# Range of validity of the zero-hopping stability limit

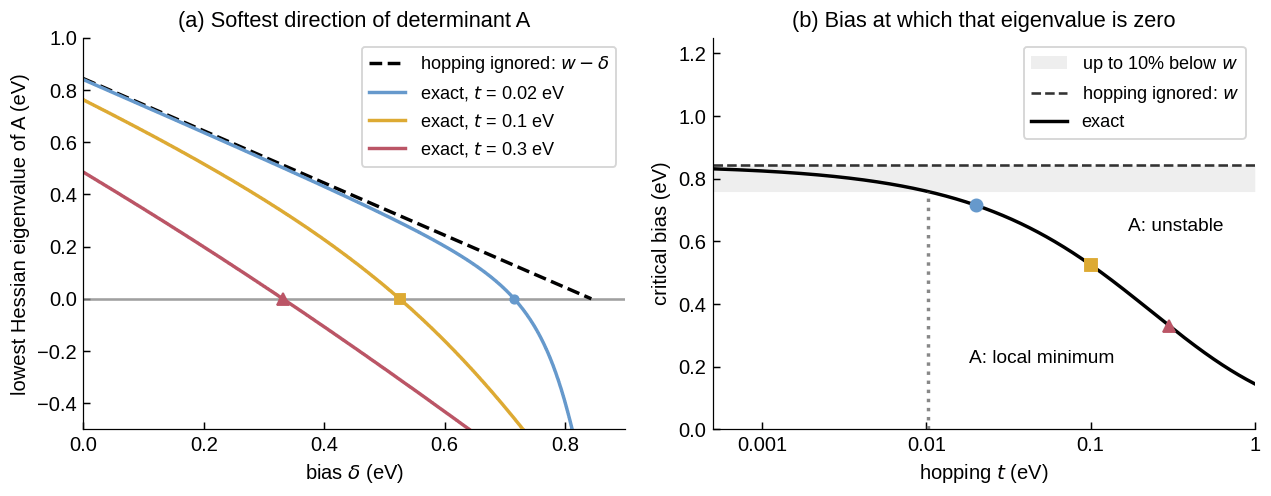

**Figure 1. Stability of a Hartree-Fock determinant with and without hopping.** Two electrons of equal spin occupy a model square of side 5 Å and repel each other by the bare Coulomb interaction. The repulsion is larger by $w=0.8435$ eV along an edge than along a diagonal. The bias $\delta$ raises the two sites of one diagonal by $\delta/2$ and lowers the other two by the same amount; $t$ is the hopping strength along the edges. Determinant A has its electrons mainly on the raised diagonal. (a) Lowest eigenvalue of its Hessian, the matrix of energy curvatures under orbital rotations, against bias. Markers show where it vanishes. (b) Bias at that zero against hopping, on a logarithmic axis, with the same three markers. The dotted line marks where the exact curve leaves the grey band. Spin flips are excluded throughout. For $\delta>0$, a determinant on the lowered diagonal has lower energy than A, so A is at best a local minimum.

Without hopping, the softest direction of A has curvature $w-\delta$: moving one electron to the lowered diagonal costs the extra repulsion $w$ and gains the bias $\delta$. Hopping already mixes some of the lowered diagonal into one orbital of A, which reduces the repulsion term. The exact eigenvalue is $\lambda=w\cos2\theta-\delta$, where the mixing angle $\theta$ obeys $\tan2\theta=4t/(w-\delta)$. At zero bias the simple formula is robust. On the left axis of Fig. 1a, the blue curve starts almost on the dashed line, and the yellow one, with five times the hopping, starts about 10% below it. Setting $\cos2\theta=0.9$ at $\delta=0$ puts the 10% limit at $t=0.10$ eV. The red curve starts far outside this tolerance.

The predicted stability limit, $\delta=w$, is much more fragile. Because the dashed line has slope $-1$, its height above each marker in Fig. 1a equals the error in the critical bias. Above the blue marker this height is about 0.13 eV, or 15% of $w$, although the same hopping hardly changes the curvature at zero bias. Figure 1b gives the range: the critical bias is within 10% of $w$ only for $t\lesssim0.010$ eV, one tenth of the hopping allowed for the zero-bias curvature. The factor of ten follows from the mixing angle. Both limits require $\cos2\theta=0.9$, and hence the same ratio $4t/(w-\delta)$, but at the stability limit $w-\delta$ has shrunk to $0.1w$. For weak hopping, expanding the condition $\lambda=0$ gives $w-\delta_c\simeq2(wt^2)^{1/3}$, where $\delta_c$ is the critical bias. The error therefore falls only as $t^{2/3}$, which explains the slow approach to the dashed line at the left of Fig. 1b. Reducing the error from 10% to 1% requires $t\approx0.0003$ eV, beyond the left edge of the panel. Since $w$ is the only other energy scale in the stability condition, the 10% criteria carry over to other squares of this model as $t\lesssim0.12w$ for the zero-bias curvature and $t\lesssim0.012w$ for the critical bias.